\section{Equal Tafel slopes in the potential drop on abrasion}
\label{app:slopes}

\subsection{The result and its premises}

A passive metal is polished at open circuit. Abrasion keeps a constant fraction $f$ of its surface bare, with $0<f<1$, and the rest stays passive. The bare area oxidizes $K$ times as fast as the passive area at the same potential, with $K>1$. The mixed potential then shifts by
\begin{equation}
\Delta E_0=-B\ln S,\qquad B=\frac{b_a b_c}{b_a+b_c},\qquad S=1+f(K-1).
\label{eq:base}
\end{equation}
Here $b_a$ and $b_c$ are the anodic and cathodic Tafel slopes, both positive and both taken per natural logarithm of current, $b=|dE/d\ln i|$. If slopes per decade, $b\ln 10$, are used instead, the logarithm in Eq.~(\ref{eq:base}) becomes $\log_{10}$.

The premises are as follows. Oxidation of the metal is the sole anodic process. The cathodic process follows one Tafel law over the whole surface, bare or passive. Reverse reactions, ohmic drops in the solution and transport limits are left out, and no external current flows. One further premise is hidden in the symbol $K$: a single number can describe the activity ratio at every potential if, and only if, the bare and passive areas have the same anodic Tafel slope. This appendix drops that premise and keeps the others.

\subsection{Where the assumption enters}

Let $x=E-E_0$ be the potential measured from the mixed potential $E_0$ of the unabraded surface, and let $i_0$ be the anodic current density there, equal to the cathodic one. The passive area carries the anodic current density $i_0e^{x/b_a}$. Give the bare area its own slope $b_b$ and define $K$ as the activity ratio at $x=0$, so that its current density is $Ki_0e^{x/b_b}$. Zero net current requires
\begin{equation}
(1-f)\,e^{x/b_a}+fK\,e^{x/b_b}=e^{-x/b_c}.
\label{eq:balance}
\end{equation}

For $b_b=b_a$ the two anodic terms share one exponential. The left side becomes $Se^{x/b_a}$, and taking logarithms gives $x(1/b_a+1/b_c)=-\ln S$, which is Eq.~(\ref{eq:base}). This merging of exponentials is the step that uses the assumption. For unequal slopes the activity ratio at potential $x$ is
\begin{equation}
K(x)=K\,e^{x(1/b_b-1/b_a)},
\label{eq:kx}
\end{equation}
and the shift itself changes the ratio that produces it.

\subsection{The first correction}

Measure the potential in units of $B$ and the difference of the slopes by a dimensionless number:
\begin{equation}
y=\frac{x}{B},\qquad \varepsilon=B\left(\frac1{b_b}-\frac1{b_a}\right).
\end{equation}
Dividing Eq.~(\ref{eq:balance}) by $e^{x/b_a}$ leaves $e^{-y}$ on the right, because $1/b_a+1/b_c=1/B$. The logarithm of the balance is then
\begin{equation}
y+\ln\!\left(1-f+fK\,e^{\varepsilon y}\right)=0.
\label{eq:reduced}
\end{equation}

This equation has one root. Its left side has the derivative $1+\varepsilon w$, where $w$ is the bare area's share of the anodic current and lies between 0 and 1. Since $1+\varepsilon=B(1/b_b+1/b_c)>0$, the derivative is positive. The left side equals $\ln S>0$ at $y=0$ and tends to $-\infty$ as $y\to-\infty$, so the root is negative. Abrasion lowers the potential whatever the value of $b_b$.

Write $L=\ln S$ and let
\begin{equation}
\theta=\frac{fK}{S}
\end{equation}
be the bare area's share of the anodic current at $x=0$. To first order in $u=\varepsilon y$,
\begin{equation}
\ln\!\left(1-f+fK\,e^{u}\right)=L+\theta u+O(u^2).
\label{eq:tangent}
\end{equation}
At zeroth order $y=-L$. Putting this value into the term $\theta\varepsilon y$ gives $y=-L+\varepsilon\theta L+O(\varepsilon^2)$, or
\begin{equation}
\Delta E=-B\ln S\left[1-\theta B\left(\frac1{b_b}-\frac1{b_a}\right)\right]+O(\varepsilon^2).
\label{eq:first}
\end{equation}

The relative correction is $-\varepsilon\theta$. For $b_b<b_a$ it makes the drop smaller: as the potential falls, the bare area loses activity faster than the passive area does, and a smaller fall restores the balance. For $b_b>b_a$ the drop becomes larger.

\subsection{Bounds on the full correction}

The logarithm in Eq.~(\ref{eq:tangent}) is a convex function of $u$, since its second derivative is $w(1-w)>0$. It therefore lies on or above its tangent $L+\theta u$. Inserting this inequality in Eq.~(\ref{eq:reduced}) gives $y(1+\varepsilon\theta)\le-L$. With the drop defined as the positive quantity $D=-\Delta E$, this reads
\begin{equation}
D\ \ge\ D_t=\frac{BL}{1+\varepsilon\theta}
=\frac{\ln S}{\dfrac1{b_c}+\dfrac{1-\theta}{b_a}+\dfrac{\theta}{b_b}}.
\label{eq:tangentdrop}
\end{equation}
The tangent estimate $D_t$ has the form of the original result, with $1/b_a$ replaced by the mean of the two inverse anodic slopes, weighted by current. Its expansion to first order in $\varepsilon$ is Eq.~(\ref{eq:first}).

For $b_b<b_a$ there is also an upper bound. Then $\varepsilon>0$ and $y<0$, so $e^{\varepsilon y}<1$, and Eq.~(\ref{eq:reduced}) gives $D<BL$. Since $1-\varepsilon\theta<1/(1+\varepsilon\theta)$, the four quantities are ordered as
\begin{equation}
BL(1-\varepsilon\theta)<D_t\le D<BL .
\label{eq:order}
\end{equation}
The first correction thus has the right sign and overstates the reduction. Because $\theta<1$, the relative reduction also obeys
\begin{equation}
1-\frac{D}{BL}<\frac{\varepsilon}{1+\varepsilon}=\frac{b_c\,(b_a-b_b)}{b_a\,(b_b+b_c)},
\label{eq:cap}
\end{equation}
a limit that contains neither $f$ nor $K$.

\subsection{Size for a model of cobalt in alkaline peroxide}

Consider a model electrode that stands for cobalt passivated in alkaline peroxide. The anodic process is oxidation of the metal, and the cathodic process is
\begin{equation}
\mathrm{HO_2^-+H_2O+2e^-\longrightarrow 3\,OH^-}.
\end{equation}
All kinetic parameters are assumed, so the numbers below belong to the model. The assumed bare fraction is $f=0.02$ and the assumed activity ratio at $E_0$ is $K=200$. The assumed slopes, per natural logarithm, are $b_a=100$~mV for the passive area, $b_b=60$~mV for the bare area and $b_c=50$~mV for peroxide reduction.

These values give $B=33.3$~mV, $S=4.98$ and $\theta=0.803$. With equal slopes the predicted drop is $BL=53.5$~mV. The slope difference corresponds to $\varepsilon=0.222$, and the first correction removes $\varepsilon\theta=17.8$\% of the drop, or 9.6~mV. The corrected drop is 44.0~mV. The numerical root of Eq.~(\ref{eq:reduced}) gives 45.6~mV, a reduction of 14.7\%. The limit in Eq.~(\ref{eq:cap}) is 18.2\%.

Table~\ref{tab:slopes} repeats the calculation for two further assumed values of $b_b$, with the other parameters unchanged. The gap between the first correction and the full root widens as $b_b$ moves away from $b_a$.

The plot below shows the full root and its two approximations as functions of $b_b$, with $f=0.02$, $K=200$, $b_a=100$~mV and $b_c=50$~mV held fixed. All three curves cross the equal-slope drop at $b_b=b_a$. Towards small $b_b$ the first correction falls well below the full root, while the tangent estimate $D_t$ stays close to it.

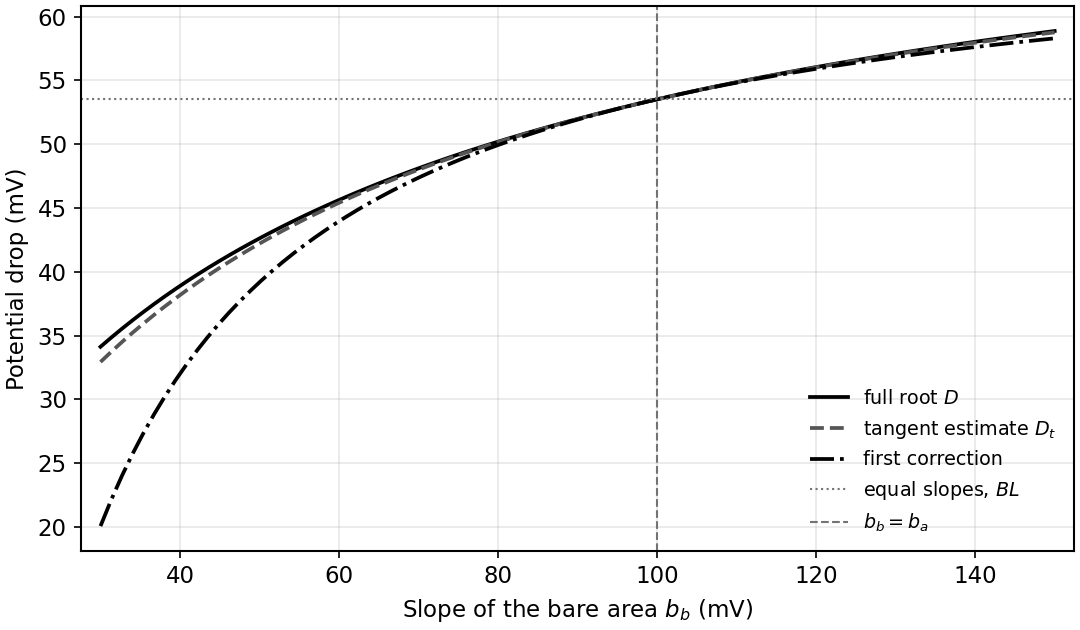

\begin{table}[h]
\centering
\caption{Potential drop of the model electrode for three assumed slopes of the bare area. The equal-slope drop is 53.5~mV in every row.}
\label{tab:slopes}
\begin{tabular}{ccccc}
\hline
$b_b$ (mV) & $\varepsilon$ & $BL(1-\varepsilon\theta)$ (mV) & $D_t$ (mV) & $D$ (mV)\\
\hline
80 & 0.0833 & 49.9 & 50.2 & 50.2\\
60 & 0.222 & 44.0 & 45.4 & 45.6\\
40 & 0.500 & 32.0 & 38.2 & 38.9\\
\hline
\end{tabular}
\end{table}

The correction carries over to the oxidation rate. At the mixed potential the total anodic current equals the cathodic current, so the mean oxidation current density is $i_0e^{D/b_c}$. For $b_b=60$~mV abrasion raises it by a factor of 2.49, whereas the equal-slope drop would give 2.92.

\subsection{Reading an activity ratio from a measured drop}

The original formula remains true for unequal slopes if its activity ratio is taken at the abraded potential. With $K'=K(-D)$ from Eq.~(\ref{eq:kx}), Eq.~(\ref{eq:reduced}) becomes
\begin{equation}
D=B\ln\!\left[1+f(K'-1)\right].
\label{eq:restored}
\end{equation}
Solving this for the ratio, and then using Eq.~(\ref{eq:kx}) to return to $E_0$, gives
\begin{equation}
K'=1+\frac{e^{D/B}-1}{f},\qquad
K=K'\,e^{D(1/b_b-1/b_a)}.
\end{equation}
An analysis with Eq.~(\ref{eq:base}) therefore returns $K'$. In the model with $b_b=60$~mV this is 148, against the value $K=200$ at $E_0$.

The two ratios merge as the bare fraction goes to zero. Expanding Eq.~(\ref{eq:reduced}) in $f$ at fixed $K$ and $\varepsilon$ gives
\begin{equation}
\frac{D}{B}=(K-1)f-(K-1)\left[\frac{K-1}{2}+\varepsilon K\right]f^2+O(f^3).
\label{eq:smallf}
\end{equation}
The initial slope $dD/df=B(K-1)$ does not contain $b_b$; the difference between the anodic slopes first appears at order $f^2$. Values of $D/f$ measured at several small, known bare fractions and extrapolated to $f=0$ thus yield $K$ at $E_0$ without knowledge of $b_b$, provided that $B$ is known and the other premises hold.